Unity-gain input levels and noise margins of a direct-coupled GaN inverter with a clamped high level

I want the two input levels at which the static transfer curve of an enhancement-depletion inverter passes through slope −1, and the noise margins that follow. The next stage has a Schottky gate that may hold the high level below the supply, so I keep the supply voltage and the high level as separate quantities from the start.

1. Premises and notation

The driver is an enhancement-mode transistor with threshold VE > 0. Its source is grounded, its gate is the input Vin and its drain is the output. The load is a depletion-mode transistor with threshold VD < 0. Its gate is tied to its source at the output, and its drain is at the supply VDD. I write

d = |VD|, s = Vin − VE, v = Vout, y = VDD − v.

For each two-dimensional electron gas I take the gradual-channel approximation with constant mobility μ and constant gate capacitance per area c. The sheet charge where the channel potential is φ is c(g − φ), with g the gate-source voltage minus the threshold. For width W and length L, current continuity gives

I·L = μcW ∫₀^V (g − φ) dφ,

where V is the drain-source voltage. With K = μcW/L this becomes

I = K(gV − V²/2) for 0 ≤ V ≤ g.

At V = g the charge at the drain end vanishes. I take the current as constant beyond that point:

I = Kg²/2 for V ≥ g.

For g ≤ 0 the current is zero. Thresholds and K values are fixed, so trapping and self-heating are left out of the model. The driver-to-load ratio is b = K_E/K_D, and I use the abbreviation

r = d/√b.

The next gate is an ideal clamp at voltage VC. It draws no current for v < VC, and at v = VC it takes whatever positive current is needed to hold the output there. Gate current does not alter the drain-current law. The high level is then

VOH = min(VC, VDD),

provided that the low level presented to the input does not exceed VE, so that the driver is off. I also define

h = VDD − VOH, u = VOH − VE.

Two conditions on the design complete the premises: u > 2r/√3 and VDD − d > r. Since 2/√3 > 1 and VE > 0, the first also gives VOH > r.

VIL is the upper end of the input interval, starting at zero, on which the slope magnitude |dVout/dVin| stays at or below 1. VIH is the lower end of the interval, reaching up to VOH, on which it does so again. At a corner of the curve I use the slopes on its two sides.

2. The upper part of the curve

The load has g = d, because its gate-source voltage is zero. While y ≤ d it is in its triode range, and the driver is saturated. Equal currents, with the clamp drawing nothing, give

bs² = 2dy − y², so s = √[(2dy − y²)/b].

The driver is indeed saturated here: s ≤ r on this branch, while v ≥ VDD − d > r.

Differentiating,

ds/dy = (d − y)/√[b(2dy − y²)].

This falls steadily from infinity to zero as y goes from 0 to d. Since dv = −dy, the slope magnitude |dv/ds| = 1/(ds/dy) rises steadily from zero to infinity. It equals 1 once, where

(d − y)² = b(2dy − y²) = b[d² − (d − y)²].

Hence d − y = d√[b/(b + 1)], and the unity-slope point is

y_L = d{1 − √[b/(b + 1)]}, s_L = (d − y_L)/b = d/√[b(b + 1)].

When y reaches d, the load saturates as well. Both currents are then independent of v, and they balance at the single value s = r. The curve has a vertical segment there, which ends at v = r, where the driver enters its triode range.

3. What the clamp does to VIL

The output can leave VOH only when the driver takes the whole load current available at v = VOH. Until then the next gate absorbs the difference and the slope is zero. With m = min(h, d), the driver reaches that current at

s_C = √[(2dm − m²)/b].

Here too the driver is saturated, because s_C ≤ r < VOH. Three cases follow.

(a) h ≤ y_L. The output leaves the high level with slope magnitude at most 1, and the slope reaches −1 later, at y_L:
VIL = VE + d/√[b(b + 1)].

(b) y_L < h < d. The curve is already steeper than −1 when the clamp lets go, so the corner itself is VIL:
VIL = VE + √[(2dh − h²)/b].

(c) h ≥ d. The load is saturated when the clamp lets go, and the output drops vertically:
VIL = VE + d/√b.

The expressions join continuously: at h = y_L the second gives s_L, and at h = d it gives r. An unclamped inverter has h = 0 and belongs to case (a).

4. The lower part of the curve and VIH

Below v = r the driver is in its triode range. The load is saturated, because y = VDD − v ≥ VDD − r > d. Equal currents give

b(2sv − v²) = d², so s = v/2 + r²/(2v).

Then

ds/dv = 1/2 − r²/(2v²).

As v decreases from r towards zero, this runs steadily from 0 to −∞, so |dv/ds| falls from infinity to zero. Setting ds/dv = −1 gives v² = r²/3, and

v_H = r/√3, s_H = r/(2√3) + (√3/2)r = 2r/√3.

Therefore

VIH = VE + 2d/√(3b).

The clamp does not enter this expression, since v_H lies below VOH. The premise u > 2r/√3 says that the high level exceeds VIH.

5. Low level and margins

With the input at VOH, s = u, and the same current balance reads

v² − 2uv + r² = 0.

The two roots add up to 2u. The triode range requires v ≤ u, which selects the smaller root:

VOL = u − √(u² − d²/b).

The root is real because u > r. For the high level to reproduce itself from stage to stage I require VOL ≤ VE, as stated in the premises.

The margins are the disturbances that bring a valid level to the edge of its low-gain interval:

NML = VIL − VOL, NMH = VOH − VIH.

In case (c) they become

NML = VE + r − u + √(u² − r²),
NMH = u − 2r/√3.

At fixed VOH and VE,

dNML/dr = 1 − r/√(u² − r²), dNMH/dr = −2/√3.

For r < u/√2 the first derivative is positive. A larger driver ratio b, which lowers r, then raises the high margin and reduces the low one. In case (c) every input from zero to VIL also gives the output VOH, so a disturbance within the low margin leaves no trace at the next node.

6. Numerical illustration: high level clamped at 2 V

I take a model inverter with an assumed supply VDD = 5 V, assumed thresholds VE = 0.9 V and VD = −0.8 V, and an assumed ratio b = 8. The next gate clamps the high level at VOH = 2 V.

The load voltage at the high level is h = 3 V. This exceeds d = 0.800 V, so case (c) applies. With r = 0.283 V and u = 1.10 V:

VIL = VE + r = 1.183 V
VIH = VE + 2r/√3 = 1.227 V
VOL = u − √(u² − r²) = 0.037 V
NML = VIL − VOL = 1.146 V
NMH = VOH − VIH = 0.773 V

The design conditions hold: u exceeds 2r/√3, VDD − d exceeds r, and VOL lies below VE. The high margin is the smaller of the two, and since r < u/√2, a larger b would raise it at the expense of the low margin.

For comparison, the same transistors on a supply equal to the clamp voltage have the same VOH and VOL but h = 0. Case (a) then gives VIL = 0.994 V and NML = 0.957 V. The higher supply with the clamp thus adds 0.189 V to the low margin and leaves the high margin unchanged.

The low margin rises only while the supply lies between the two marked voltages, which separate cases (a), (b) and (c) from left to right. Both margins are plotted against VDD, with the high level clamped at 2 V and with VE = 0.9 V, VD = −0.8 V and b = 8 held fixed. The high margin stays level throughout.

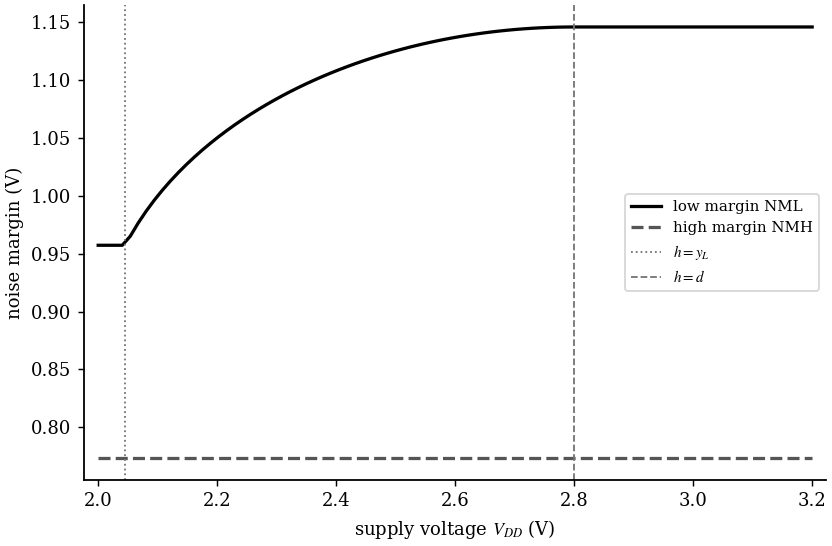

